# Matthiessen bound on the mobility extracted for a high-permittivity gate film

I compare three channels with the same electron density, temperature, energies, velocities and screening. The reference channel has collision operator $A$, the channel under the high-permittivity film has $A+B$, and a hypothetical channel has the film's added mechanism $B$ alone. Their mobilities are $\mu_{\rm ref}$, $\mu_{\rm tot}$ and $\mu_{\rm add}$. From the first two I extract

$$\mu_{\rm ext}=\left(\frac1{\mu_{\rm tot}}-\frac1{\mu_{\rm ref}}\right)^{-1}.$$

The goal is to show that $\mu_{\rm ext}\le\mu_{\rm add}$, and to find what this says about an HfO$_2$/Si stack.

**Conventions.** The electron charge is $-q$ with $q>0$, and a weak, steady, uniform field $F$ points along $x$. The index $k$ runs over a finite set of states in area $S$, with spin, valley and subband included. Each state $k$ has a partner $\bar k$ of equal energy and opposite velocity. I write $v_k$ for the $x$ velocity, not zero for every state, $f^0_k$ for the Fermi function, and

$$w_k=-\frac{\partial f^0_k}{\partial E_k}=\frac{f^0_k(1-f^0_k)}{k_BT},\qquad \langle a,b\rangle=\frac1S\sum_k w_k a_k b_k .$$

## Problem 1. Symmetry and positivity

Electrons scatter from $k$ to $k'$ at rate $W_{kk'}$, from static defects or from phonons held in equilibrium at $T$. Detailed balance holds for each mechanism. Show that the linearised collision operator is symmetric and positive on odd functions, $\phi_{\bar k}=-\phi_k$.

**Solution.** I write $f_k=f^0_k+w_k\Phi_k$ and start from

$$\left(\frac{\partial f_k}{\partial t}\right)_{\rm coll}=\sum_{k'}\left[W_{k'k}f_{k'}(1-f_k)-W_{kk'}f_k(1-f_{k'})\right].$$

Detailed balance makes $P_{kk'}=W_{kk'}f^0_k(1-f^0_{k'})$ symmetric in its indices. The zeroth order therefore cancels. To first order in $\Phi$, the factors $f^0$ and $1-f^0$ combine to one, which leaves

$$\left(\frac{\partial f_k}{\partial t}\right)_{\rm coll}=-\frac1{k_BT}\sum_{k'}P_{kk'}(\Phi_k-\Phi_{k'})\equiv-w_k(C\Phi)_k .$$

I multiply by a second function, sum over $k$, and average the result with its copy in which $k$ and $k'$ are exchanged:

$$\langle a,Cb\rangle=\frac1{2Sk_BT}\sum_{kk'}P_{kk'}(a_k-a_{k'})(b_k-b_{k'}).$$

This form is symmetric, and $\langle a,Ca\rangle\ge0$.

For strict positivity I use two further premises. First, $P_{\bar k\bar k'}=P_{kk'}$, so $C$ maps odd functions to odd functions. Second, each mechanism links every $k$ to $\bar k$ by some chain of allowed transitions. If $\langle\phi,C\phi\rangle=0$, then $\phi$ is constant along each chain, so $\phi_k=\phi_{\bar k}=-\phi_k=0$. Hence $C$ is positive definite on the odd functions and has an inverse there.

Since $P$ is linear in $W$, adding the film's rates to unchanged reference rates gives $C=A+B$.

## Problem 2. Mobility as a quadratic form

Express the mobility through $C^{-1}$.

**Solution.** The linearised drift term balances the collisions:

$$qFv_kw_k=-w_k(C\Phi)_k\quad\Rightarrow\quad \Phi=-qF\,C^{-1}v .$$

The velocity is odd, so the inverse exists on it. The equilibrium part of $f$ carries no current, and the current density is

$$J=-\frac qS\sum_k v_kw_k\Phi_k=q^2F\,\langle v,C^{-1}v\rangle .$$

With density $n$ per area and $J=qn\mu F$,

$$\mu=\frac qn M_C,\qquad M_C=\langle v,C^{-1}v\rangle>0 .$$

The prefactor $q/n$ is common to all three channels, so I can compare the numbers $M_A$, $M_B$ and $M_{A+B}$.

## Problem 3. A minimum principle with its remainder

Let $\phi$ be odd with $\langle v,\phi\rangle=1$. Show that $\langle\phi,C\phi\rangle$ is at least $1/M_C$, and find the difference.

**Solution.** I define the normalised response

$$\phi_C=\frac{C^{-1}v}{M_C},\qquad \langle v,\phi_C\rangle=1,\qquad C\phi_C=\frac v{M_C},$$

and set $\delta=\phi-\phi_C$, so that $\langle v,\delta\rangle=0$. Expanding the form gives

$$\langle\phi,C\phi\rangle=\langle\phi_C,C\phi_C\rangle+2\langle\delta,C\phi_C\rangle+\langle\delta,C\delta\rangle .$$

The first term is $\langle\phi_C,v\rangle/M_C=1/M_C$. The second is $2\langle\delta,v\rangle/M_C=0$. Therefore

$$\langle\phi,C\phi\rangle=\frac1{M_C}+\langle\phi-\phi_C,\,C(\phi-\phi_C)\rangle .$$

The remainder is non-negative and vanishes for $\phi=\phi_C$ alone, because $C$ is positive definite.

## Problem 4. The bound

Derive the inequality between the three mobilities, the condition for equality, and the consequence for $\mu_{\rm ext}$.

**Solution.** I write $\phi_t$ for the normalised response of $A+B$. It satisfies

$$\frac1{M_{A+B}}=\langle\phi_t,A\phi_t\rangle+\langle\phi_t,B\phi_t\rangle .$$

The same $\phi_t$ is an admissible trial function for $A$ and for $B$. Applying Problem 3 to each term,

$$\frac1{M_{A+B}}=\frac1{M_A}+\frac1{M_B}+\Delta,$$

$$\Delta=\langle\phi_t-\phi_A,A(\phi_t-\phi_A)\rangle+\langle\phi_t-\phi_B,B(\phi_t-\phi_B)\rangle\ge0 .$$

Multiplication by $n/q$ gives

$$\boxed{\frac1{\mu_{\rm tot}}=\frac1{\mu_{\rm ref}}+\frac1{\mu_{\rm add}}+\frac{n\Delta}q\ \ge\ \frac1{\mu_{\rm ref}}+\frac1{\mu_{\rm add}}}$$

Equality requires $\phi_t=\phi_A=\phi_B$. Conversely, if $\phi_A=\phi_B$, this common function satisfies $(A+B)\phi=v(1/M_A+1/M_B)$. It is then $\phi_t$ itself, and $\Delta=0$. So equality holds exactly when the two mechanisms, each acting alone, produce responses of the same shape.

Subtracting the reference term,

$$\frac1{\mu_{\rm ext}}=\frac1{\mu_{\rm add}}+\frac{n\Delta}q\ge\frac1{\mu_{\rm add}}>0
\quad\Rightarrow\quad \boxed{\mu_{\rm ext}\le\mu_{\rm add}} .$$

The subtraction assigns the mismatch term $n\Delta/q$ to the film, and this lowers the extracted mobility.

## Problem 5. A model in which the gap can be computed

Take one isotropic parabolic subband of mass $m$ with nondegenerate electrons. Both mechanisms are elastic and isotropic. With $x=E/k_BT$, I assume a reference rate $\nu$ independent of energy and an added rate $r\nu/x$, where $r>0$. Find $\mu_{\rm ext}/\mu_{\rm add}$.

**Solution.** Isotropic elastic scattering sends an electron evenly around its energy circle, where an odd function sums to zero. The operator therefore multiplies odd functions by the total rate $1/\tau(x)$. The density of states is constant and the circle average of $v^2$ is $E/m$, so I pass from the sum to the integral

$$\mu=\frac qm\int_0^\infty\tau(x)\,x\,e^{-x}\,dx .$$

The separate mechanisms give $\mu_{\rm ref}=q/(m\nu)$ and $\mu_{\rm add}=2\mu_{\rm ref}/r$. Together they give $\mu_{\rm tot}=\mu_{\rm ref}G(r)$ with

$$G(r)=\int_0^\infty\frac{x^2e^{-x}}{x+r}\,dx=1-r+r^2e^r\int_r^\infty\frac{e^{-t}}t\,dt ,$$

where I used $x^2/(x+r)=x-r+r^2/(x+r)$. The extraction then returns

$$\mu_{\rm ext}=\mu_{\rm ref}\frac{G}{1-G},\qquad \frac{\mu_{\rm ext}}{\mu_{\rm add}}=\frac{rG}{2(1-G)} .$$

For $r\to0$, the last integral in $G$ grows as $\ln(1/r)$, so $1-G\to r$ to leading order and the ratio tends to $1/2$. For $r\to\infty$, $rG\to2$ and $G\to0$, so the ratio tends to 1. In this model a weak added mechanism is thus extracted with half its true mobility, while a dominant one is extracted correctly.

The extracted mobility is compared with the mobility of the added mechanism alone by plotting $\mu_{\rm ext}/\mu_{\rm add}$ against $r$, for the assumed rates $\nu$ and $r\nu/x$. The ratio rises steadily from near 1/2 towards 1 and stays below equality over the whole range shown.

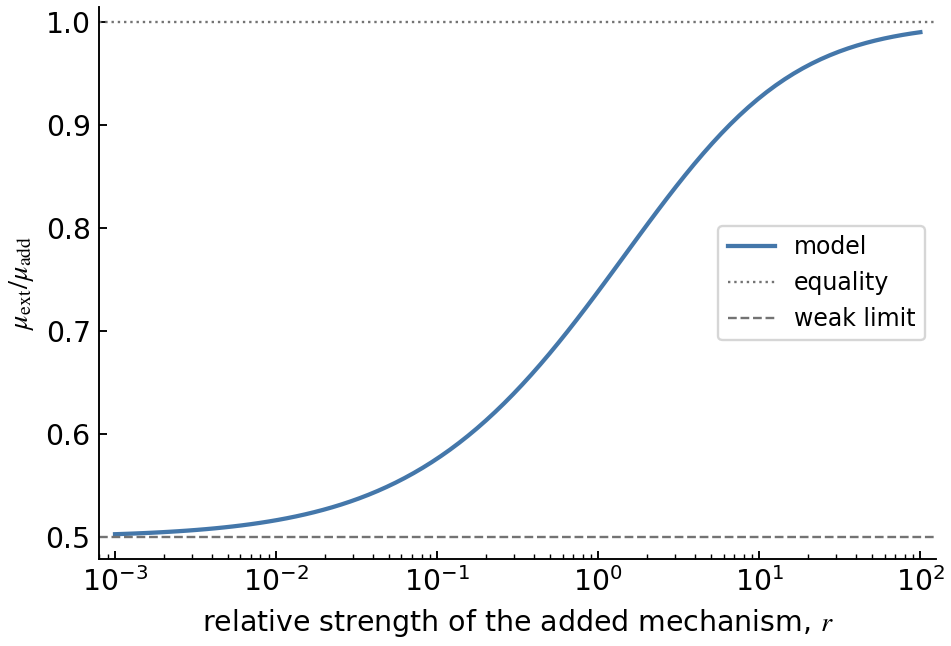

## Problem 6. HfO$_2$/Si at 150 K

The given mobilities are $\mu_{\rm tot}=$ 350 cm²/(V s) under the HfO$_2$ film and $\mu_{\rm ref}=$ 600 cm²/(V s) for the reference channel. I take the premises of Problems 1 to 4 to hold for this pair.

(a) What do the readings say about $\mu_{\rm add}$?
(b) How does a reading error change the statement?
(c) What would the model of Problem 5 give for the same readings?

**Solution (a).** The extraction gives

$$\mu_{\rm ext}=\frac{\mu_{\rm tot}\,\mu_{\rm ref}}{\mu_{\rm ref}-\mu_{\rm tot}},$$

which is 840 cm²/(V s). By Problem 4 this is a floor: the mobility limited by the added mechanism alone is at least 840 cm²/(V s). The temperature enters through the requirement that both readings belong to the same $T$.

**Solution (b).** Differentiating the extraction formula,

$$\frac{\partial\mu_{\rm ext}}{\partial\mu_{\rm tot}}=\left(\frac{\mu_{\rm ext}}{\mu_{\rm tot}}\right)^2,\qquad
\frac{\partial\mu_{\rm ext}}{\partial\mu_{\rm ref}}=-\left(\frac{\mu_{\rm ext}}{\mu_{\rm ref}}\right)^2 .$$

At these readings the slopes are 5.76 and −1.96. I assume that each reading is correct to within ±10 cm²/(V s). The signs of the slopes put the lowest extraction at the smallest $\mu_{\rm tot}$ and the largest $\mu_{\rm ref}$. The floor that survives the assumed error is 768 cm²/(V s).

**Solution (c).** The integrand of $G$ falls with $r$ at every $x>0$, and $G$ runs from 1 to 0. So $G(r)=\mu_{\rm tot}/\mu_{\rm ref}$ has one root, $r=$ 1.06. The two model rates are equal at the energy $rk_BT=$ 13.7 meV. The model's added mobility is $2\mu_{\rm ref}/r=$ 1130 cm²/(V s), which lies above the floor as the bound requires. The extracted value is 25.6 percent below it.

The total inverse mobility of the model divides as follows:

| Part of $1/\mu_{\rm tot}$ | Share in percent |
|---|---|
| reference, $1/\mu_{\rm ref}$ | 58.3 |
| added mechanism, $1/\mu_{\rm add}$ | 31.0 |
| mismatch, $n\Delta/q$ | 10.7 |

The shares and the value of $\mu_{\rm add}$ in (c) belong to the assumed energy dependences. The floor in (a) needs none of them: it follows from the two readings and the premises of Problems 1 to 4.